We sought an acceptor content $S$ for a proton-conducting perovskite electrolyte that holds at least 0.10 protons per formula unit but, to limit oxide-ion transport, no more than 0.03 oxygen vacancies. At each temperature, the crossing with the dotted line in Fig. 1a sets the minimum doping, and the crossing in Fig. 1b sets the maximum.

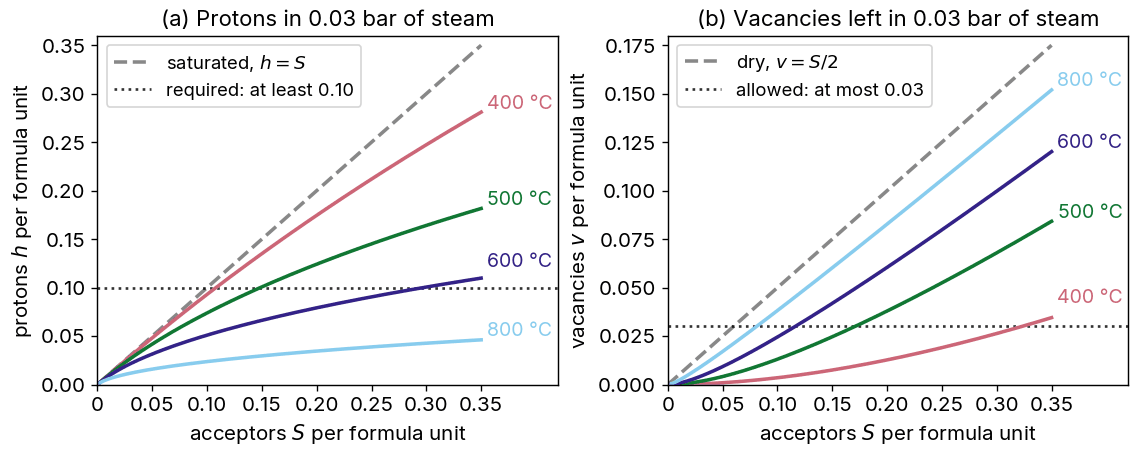

**Figure 1.** Equilibrium concentrations of (a) protons, $h$, and (b) remaining oxygen vacancies, $v$, against acceptor content in 0.03 bar of steam. Curves follow from a mass-action model with equivalent oxygen sites and site exclusion as the only defect interaction. The hydration enthalpy (−0.80 eV) and entropy (−0.90 meV/K per water molecule) are held constant and are roughly typical of yttrium-doped barium zirconate. Dashed lines: fully hydrated (a) and dry (b) limits. Dotted lines: design requirements.

At 400 °C the two crossings enclose a broad range of compositions; the green curves leave only a narrow one at 500 °C. At 600 °C their order is reversed: the vacancy limit is reached near $S=0.12$, long before the proton requirement is met, so no doping level serves. Charge neutrality, $h+2v=S$, locates the composition at which the range closes: $0.10+2\times0.03=0.16$. This value depends on the two requirements alone, not on the hydration energies, and **$S=0.16$ is therefore the choice that tolerates the highest temperature**.

The hydration energies set that temperature. With both requirements just met, mass action, $h^2=Kpv(3-h-v)$, demands $Kp=0.116$, where $K$ is the hydration constant and $p$ the steam pressure in bar. At 0.03 bar this holds up to about 514 °C; operation at 600 °C, where $K=1.21$, would need at least 0.096 bar. Defect trapping at acceptors could shift both operating limits appreciably, so they should be recalculated with a $K$ fitted to the chosen material. $S$ counts net acceptors: dopant on the wrong cation site must be allowed for.